\section{Slip at the edge of a (001) wafer: response to changed conditions}

\subsection{Question}

A thin (001) silicon wafer has a cold, traction-free edge under a hoop tension $s=10$ MPa that is the same at every azimuth. Slip is possible on the twelve $\{111\}\langle110\rangle$ systems. How do the largest resolved shear and its position along the edge respond when one condition is changed at a time?

\begin{enumerate}
\item The edge is hot instead of cold, so that $s$ becomes $-s$.
\item The hoop tension falls to $9.5$ MPa.
\item The edge carries a radial tension of $2$ MPa.
\item The edge carries a radial compression of $2$ MPa.
\item The hoop strain, instead of the hoop stress, is the same at every azimuth.
\end{enumerate}

Tension is positive. The azimuth $\theta$ of an edge point is measured from $[100]$. The radial and hoop unit vectors are
\begin{equation}
\mathbf r=(\cos\theta,\sin\theta,0),\qquad \mathbf t=(-\sin\theta,\cos\theta,0).
\end{equation}
The stress normal to the wafer is zero. In changes 3 and 4 the hoop stress stays at $s$ and the edge load has no shear component.

\subsection{The angular pattern}

To cover the free and the loaded edge together, let the stress be $\sigma=s\,\mathbf t\mathbf t^{T}+p\,\mathbf r\mathbf r^{T}$, with $p=0$ at the free edge. A system with unit plane normal $\mathbf n$ and unit slip direction $\mathbf b$ feels the shear $\tau=\mathbf n^{T}\sigma\,\mathbf b$. The four planes are $\mathbf n=(1,\eta,\zeta)/\sqrt3$ with $\eta,\zeta=\pm1$. Each contains three slip directions:
\begin{equation}
\mathbf b_0=\frac{(1,-\eta,0)}{\sqrt2},\qquad
\mathbf b_1=\frac{(1,0,-\zeta)}{\sqrt2},\qquad
\mathbf b_2=\frac{(0,\eta,-\zeta)}{\sqrt2}.
\end{equation}
The first lies in the wafer plane; the other two are oblique to it. Inserting the vectors gives
\begin{align}
\tau_0&=-\frac{(s-p)\cos2\theta}{\sqrt6},\\
\tau_1&=\frac{s+p-(s-p)(\cos2\theta+\eta\sin2\theta)}{2\sqrt6},\\
\tau_2&=\frac{s+p+(s-p)(\cos2\theta-\eta\sin2\theta)}{2\sqrt6}.
\end{align}
The sign $\zeta$ has dropped out, because the stress has no component along the wafer normal. Write $C=|\cos2\theta|$ and $S=|\sin2\theta|$. For $|p|<s$ the sum $s+p$ is positive, so the largest oblique shear is the one in which both angular terms add to it. The largest magnitude over all twelve systems is therefore
\begin{equation}
\tau_{\rm m}(\theta)=\frac{1}{2\sqrt6}\max\left\{s+p+(s-p)(C+S),\;2(s-p)C\right\}.
\label{eq:general}
\end{equation}
At the free edge $2C\le1+C+S$, since $C\le1$. The oblique systems then set the maximum:
\begin{equation}
\tau_{\rm m}(\theta)=\frac{s}{2\sqrt6}\,(1+C+S).
\label{eq:free}
\end{equation}
The sum $C+S$ runs from 1, at the $\langle100\rangle$ and $\langle110\rangle$ azimuths, to $\sqrt2$, midway between them. Hence
\begin{equation}
\frac{s}{\sqrt6}\le\tau_{\rm m}\le\frac{(1+\sqrt2)\,s}{2\sqrt6},
\label{eq:range}
\end{equation}
with eight equal maxima, each $\pi/8=22.5^\circ$ from the nearest $\langle100\rangle$ and the nearest $\langle110\rangle$ azimuth. For $s=10$ MPa the minima are $4.08$ MPa and the maxima $4.93$ MPa.

\subsection{Change 1: hot edge}

\emph{Reasoning.} The shear on each system is proportional to $s$. Reversing $s$ reverses the sense of slip and leaves each magnitude as it was. The predicted effect on $\tau_{\rm m}$ is zero.

\emph{Calculation.} With $p=0$, the replacement $s\to-s$ turns $(\tau_0,\tau_1,\tau_2)$ into $(-\tau_0,-\tau_1,-\tau_2)$. The extremes stay at $4.08$ and $4.93$ MPa, at the same azimuths.

\subsection{Change 2: smaller hoop tension}

\emph{Reasoning.} The whole pattern scales with $s$, so the shear falls by the same fraction as the tension, $5.0$ per cent. The length of edge that slips responds differently. Take a model criterion in which slip starts where $\tau_{\rm m}$ reaches an assumed threshold $\tau_{\rm c}=4.5$ MPa. By Eq.~(\ref{eq:range}), slip first appears at the eight maxima when the tension is
\begin{equation}
s_{\rm on}=\frac{2\sqrt6\,\tau_{\rm c}}{1+\sqrt2}=9.13\ \text{MPa},
\end{equation}
and it covers the whole edge at $\sqrt6\,\tau_{\rm c}=11.0$ MPa. Both tensions of the question lie inside this window. Let $\delta$ be the angular half-width of a slipped arc. Near a maximum the pattern is parabolic, $C+S\approx\sqrt2(1-2\delta^2)$, which makes $\delta$ proportional to $\sqrt{1-s_{\rm on}/s}$. The slipped length should thus shrink to about
\begin{equation}
\sqrt{\frac{1-s_{\rm on}/s'}{1-s_{\rm on}/s}}=0.668
\end{equation}
of its former value, where $s'=9.5$ MPa.

\emph{Calculation.} At a distance $\delta$ from a maximum $C+S=\sqrt2\cos2\delta$ holds without approximation. Setting $\tau_{\rm m}=\tau_{\rm c}$ in Eq.~(\ref{eq:free}) gives
\begin{equation}
\delta=\frac12\arccos\left[\frac{1}{\sqrt2}\left(\frac{2\sqrt6\,\tau_{\rm c}}{s}-1\right)\right].
\end{equation}
The maxima are $\pi/4$ apart, so the slipped fraction of the edge is $8\delta/\pi$. It falls from $0.702$ to $0.466$, a ratio of $0.664$. A small relative change of stress has produced a larger relative change of slipped length, because the window between first slip and complete slip is narrow: its end tensions have the ratio $(1+\sqrt2)/2=1.21$.

\subsection{Change 3: radial tension at the edge}

\emph{Reasoning.} Equal radial and hoop tensions form a stress without a preferred direction in the wafer plane. A radial tension moves the stress towards that state and must flatten the pattern. The minima do not take part. At a $\langle100\rangle$ azimuth the leading oblique system has $\mathbf r\cdot\mathbf b=0$; at a $\langle110\rangle$ azimuth it has $\mathbf r\cdot\mathbf n=0$. In both cases the radial stress exerts no shear on it. The flattening must come from lower maxima.

\emph{Calculation.} For $0\le p<s$ one has $s+p\ge s-p$, and the first entry of Eq.~(\ref{eq:general}) is the larger one. With $C+S=1$ it gives $s/\sqrt6$, independent of $p$. With $C+S=\sqrt2$ it gives
\begin{equation}
\tau_{\rm m}\left(\frac{\pi}{8}\right)=\frac{(1+\sqrt2)\,s-(\sqrt2-1)\,p}{2\sqrt6}.
\label{eq:loaded}
\end{equation}
The maxima drop from $4.93$ to $4.76$ MPa and stay at their azimuths. The difference between maxima and minima shrinks by the factor $1-p/s=0.800$.

\subsection{Change 4: radial compression at the edge}

\emph{Reasoning.} The sign of the effect on the eight maxima reverses, so they rise. Something new happens at the $\langle100\rangle$ azimuths. There, at the free edge, the systems with in-plane slip direction carry the same shear $s/\sqrt6$ as the leading oblique ones. Their shear depends on the difference $s-p$, which grows under compression, while the oblique shear stays fixed. The in-plane systems take the lead, and the minimum at $\langle100\rangle$ should turn into a maximum. At $\langle110\rangle$ the in-plane systems carry no shear, so that minimum should remain.

\emph{Calculation.} Put $p=-q$ with $0<q<s$. At $\langle100\rangle$, where $C=1$ and $S=0$, the second entry of Eq.~(\ref{eq:general}) is the larger one and gives
\begin{equation}
\tau_{\rm m}(0)=\frac{s+q}{\sqrt6}=4.90\ \text{MPa}.
\end{equation}
This is a local maximum, since $C$ decreases on both sides. Equation~(\ref{eq:loaded}) still holds midway between the axes, where $C=S$, and yields $5.10$ MPa. The $\langle110\rangle$ value stays at $4.08$ MPa. The edge now has twelve local maxima: eight at the old azimuths and four at $\langle100\rangle$. The old eight remain the higher ones as long as
\begin{equation}
\frac{q}{s}<\frac{\sqrt2-1}{3-\sqrt2}=0.261,
\end{equation}
which the present ratio $0.200$ satisfies.

\subsection{Change 5: uniform hoop strain}

Consider a rim that is colder than a uniform interior by the same amount at every azimuth, in the limit of small rim width compared with the wafer radius. The interior then imposes its circumference on the rim. Thermal expansion of a cubic crystal is isotropic, so the elastic hoop strain $\varepsilon$ is the same all around. The stress remains uniaxial, but its size is now $E(\theta)\,\varepsilon$, where $E$ is Young's modulus along $\mathbf t$. For a cubic crystal
\begin{equation}
\frac1{E(\theta)}=S_{11}-\frac J2\sin^22\theta,\qquad J=S_{11}-S_{12}-\frac{S_{44}}2.
\end{equation}
The compliances follow from the stiffnesses:
\begin{equation}
S_{11}=\frac{C_{11}+C_{12}}{D},\quad S_{12}=-\frac{C_{12}}{D},\quad S_{44}=\frac1{C_{44}},
\end{equation}
with $D=(C_{11}-C_{12})(C_{11}+2C_{12})$. The compiled values $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$ GPa (Oses 2018, temperature not stated) are used here. They give $E=130$ GPa at the $\langle100\rangle$ azimuths and $169$ GPa at $\langle110\rangle$. The strain is chosen as $76.9$ parts per million, which keeps the hoop stress at $10$ MPa at $\langle100\rangle$.

\emph{Reasoning.} The shear at $\langle100\rangle$ is unchanged, and at $\langle110\rangle$ it rises by the ratio of the moduli, $1.30$. At the old maxima the factor $1+C+S$ is stationary while $E$ still increases towards $\langle110\rangle$. The maxima must move that way. They cannot reach $\langle110\rangle$, because there $E$ is stationary while $1+C+S$ has a sharp minimum. Eight maxima should remain, drawn together in pairs about the $\langle110\rangle$ azimuths.

\emph{Calculation.} Let $u=2\theta$ run from 0 at $\langle100\rangle$ to $\pi/2$ at $\langle110\rangle$. Setting the derivative of $\ln[E\,(1+\cos u+\sin u)]$ to zero gives
\begin{equation}
\frac{\cos u-\sin u}{1+\cos u+\sin u}+\frac{J\sin u\cos u}{S_{11}-\frac12J\sin^2u}=0.
\label{eq:shift}
\end{equation}
For $0<u\le\pi/4$ the left side is positive. Beyond $\pi/4$ the first term has the slope $-(2+\cos u+\sin u)/(1+\cos u+\sin u)^2$, which is at most $-3/(1+\sqrt2)^2=-0.515$. The slope of the second term is at most $J^2E_{110}^2/4=0.0897$, with $E_{110}$ the modulus at $\langle110\rangle$. The left side therefore decreases and, being negative at $\pi/2$, has one zero. It lies at $\theta=32.8^\circ$, that is $12.2^\circ$ from $\langle110\rangle$. The shear there is
\begin{equation}
\tau_{\rm m}=\frac{E\,\varepsilon}{2\sqrt6}\,(1+\cos u+\sin u)=5.86\ \text{MPa},
\end{equation}
which exceeds the maximum at uniform hoop stress by $19.0$ per cent.

\subsection{Summary of the responses}

The entries are $\tau_{\rm m}$ in MPa at three azimuths.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $\langle100\rangle$ & $\pi/8$ & $\langle110\rangle$\\
\hline
Free cold edge & 4.08 & 4.93 & 4.08\\
1. Hot edge & 4.08 & 4.93 & 4.08\\
2. Smaller hoop tension & 3.88 & 4.68 & 3.88\\
3. Radial tension & 4.08 & 4.76 & 4.08\\
4. Radial compression & 4.90 & 5.10 & 4.08\\
5. Uniform hoop strain & 4.08 & 5.57 & 5.30\\
\hline
\end{tabular}
\end{center}

At the free edge, a change of hoop stress by the same factor at every azimuth only rescales the pattern. A radial load changes its shape, and a uniform hoop strain also moves its maxima.

Compared with the free cold edge, radial compression adds a local maximum at $\langle100\rangle$ and leaves the higher one at $\pi/8$, whereas a uniform hoop strain shifts the maximum towards $\langle110\rangle$. The curves show $\tau_{\rm m}$ from $[100]$ to the neighbouring $\langle110\rangle$ azimuth, and the rest of the edge follows by symmetry. The hoop tension is $10$ MPa at every azimuth for the free and the compressed edge, the radial compression is $2$ MPa, and the uniform hoop strain is $76.9$ parts per million with no radial load.

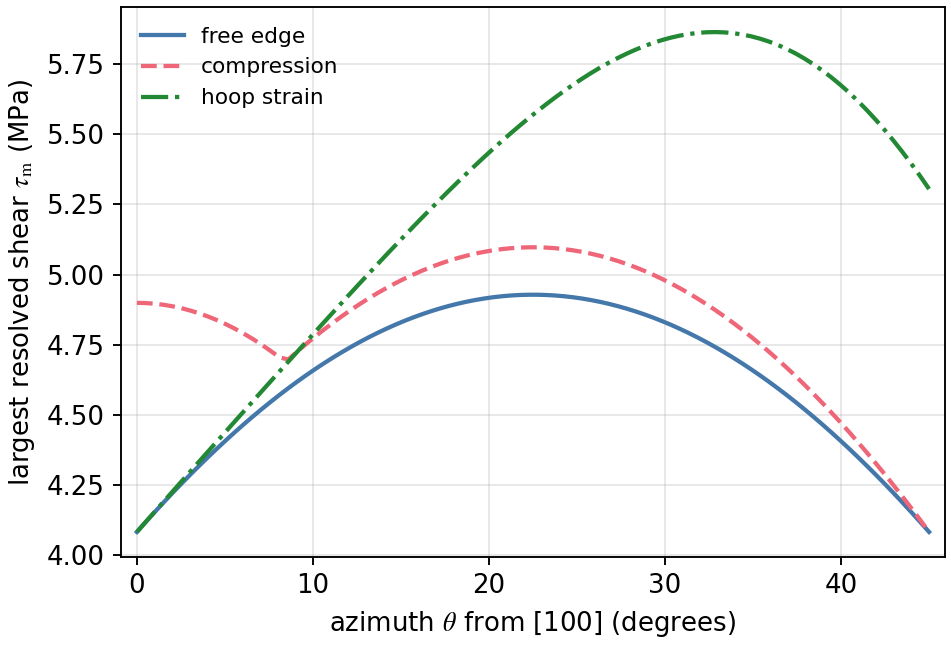

